# Finite nuclear size in Pb$^{81+}$: how far the small-$Z\alpha$ prefactor carries

Units are $\hbar=c=m=1$, with $m$ the electron mass, and $a=Z\alpha<1$, $\gamma=\sqrt{1-a^2}$. Replacing a point nucleus by an extended one raises an $ns$ level of a hydrogen-like ion by

$$\Delta E_{ns}=\frac{a^2}{10\,n}\left(\frac{2aR}{n}\right)^{2\gamma}\left[1+O(a^2)\right].$$

For a general spherical charge distribution $R$ is an effective radius, approximated by

$$R^2=\tfrac53\langle r^2\rangle\left[1-\tfrac34a^2\left(\frac{3\langle r^4\rangle}{25\langle r^2\rangle^2}-\frac17\right)\right].$$

For a uniformly charged sphere the inner bracket vanishes and $R$ is the sphere's radius. That model is used from here on, for a fixed nucleus and the 1s state.

**The assumption examined:** $a$ is small everywhere except in the power $2\gamma$, so the square bracket is set to 1.

## Where it enters

Let $G/r$ and $F/r$ be the large and small radial functions, normalised by $\int_0^\infty(G^2+F^2)\,dr=1$. For s states the Dirac equation reads

$$G'=\frac Gr+(E+1-V)F,\qquad F'=-\frac Fr-(E-1-V)G.$$

For the point nucleus, $V=-a/r$, the 1s solution has $E_0=\gamma$ and

$$G_0=N r^\gamma e^{-ar},\qquad F_0=-\frac{1-\gamma}{a}G_0,\qquad N^2=\frac{(1+\gamma)(2a)^{2\gamma+1}}{2\,\Gamma(2\gamma+1)}.$$

Outside the sphere both problems have the same $V$, so the radial equations give

$$\frac{d}{dr}(G_0F-F_0G)=-\Delta E\,(G_0G+F_0F).$$

Integrate from $R$ to infinity. To leading order in $R$, the integral of $G_0G+F_0F$ is 1, and $\Delta E=(G_0F-F_0G)$ at $r=R$.

Close to the nucleus, $E$ and the rest energy 1 are dropped beside $V$. Two solutions remain outside the sphere:

- $r^{\gamma}$, with $F/G=-(1-\gamma)/a$;
- $r^{-\gamma}$, with $F/G=-(1+\gamma)/a$.

Write $G=N(r^\gamma+Br^{-\gamma})$. Then $\Delta E=-(2\gamma/a)N^2B$. If $W$ denotes $F/G$ at the surface, matching gives

$$B=-qR^{2\gamma},\qquad q=\frac{aW+1-\gamma}{aW+1+\gamma}.$$

Inserting $N^2$ yields

$$\Delta E=\frac{1+\gamma}{\Gamma(2\gamma)}\,q\,(2aR)^{2\gamma}.$$

The assumption enters here: $(1+\gamma)/\Gamma(2\gamma)$ is replaced by 2 and $q$ by its lowest term, $a^2/20$. Their product is the prefactor $a^2/10$.

## The first correction

The surface ratio $W$ is needed to one order beyond the lowest. With $s=r/R$, the potential inside is $V=-(a/R)u$, where $u=(3-s^2)/2$. The ratio $w(s)=F/G$ obeys

$$\frac{d}{ds}(s^2w)=-a\,u\,s^2(1+w^2).$$

Dropping $w^2$ gives $w=-a(s/2-s^3/10)$. Putting this back into the right-hand side and integrating to $s=1$ gives

$$W=-\frac{2a}{5}-k a^3+O(a^5),\qquad k=\int_0^1 u\,s^2\left(\frac s2-\frac{s^3}{10}\right)^2ds,$$

with $k$ = 0.04248. The three factors of $\Delta E$ then expand as follows, with $\gamma_E$ Euler's constant:

$$aW+1-\gamma=\frac{a^2}{10}\left[1+\left(\frac54-10k\right)a^2+\dots\right],$$

$$\frac{1}{aW+1+\gamma}=\frac12\left[1+\frac{9}{20}a^2+\dots\right],$$

$$\frac{1+\gamma}{\Gamma(2\gamma)}=2\left[1+\left(\frac34-\gamma_E\right)a^2+\dots\right].$$

Multiplying them gives the result with its first correction:

$$\Delta E_{1s}=\frac{a^2}{10}(2aR)^{2\gamma}\left[1+Ca^2+O(a^4)\right],\qquad C=\frac{49}{20}-10k-\gamma_E,$$

with $C$ = 1.448. At leading order in $R$, the radius cancels from the relative correction $Ca^2$.

The square bracket set to 1 and its first correction $1+Ca^2$ are compared with the bracket to all orders in $a$, for the 1s state and the uniform sphere at leading order in $R$. Each curve is the shift divided by $(a^2/10)(2aR)^{2\gamma}$, plotted against $Z$. The first correction follows the full curve closely for light ions and falls increasingly below it for heavy ones, while staying much nearer to it than the constant 1.

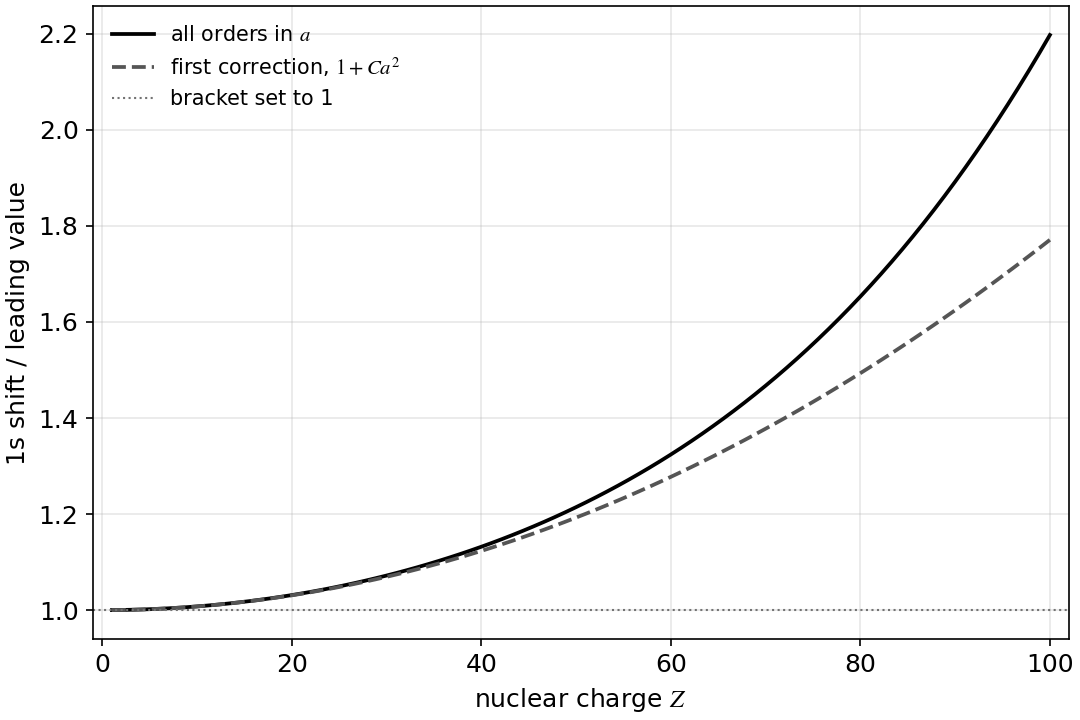

## Size in Pb$^{81+}$

For $Z$ = 82, $a$ = 0.5984 and $\gamma$ = 0.8012. The sphere radius is an assumed model parameter, $R$ = 7.1 fm. To convert to ordinary units, divide $R$ by $\hbar/mc$ and multiply the energy by $mc^2$.

| Step | 1s shift of the model (eV) |
|---|---|
| Square bracket set to 1 | 40.4 |
| First correction $Ca^2$ included | 61.3 |
| Numerical matching, described below | 67.3 |

The first correction adds 51.8 percent, more than half of the leading value.

The last row keeps the rest energy and $E=\gamma$ inside the sphere, and matches to the decaying Coulomb solution at the shifted energy outside. It therefore includes higher orders in $a$ and higher powers of $R$, and it lies above the first-corrected value. For this model, setting the bracket to 1 underestimates the shift, and the $a^2$ term recovers most of the missing part.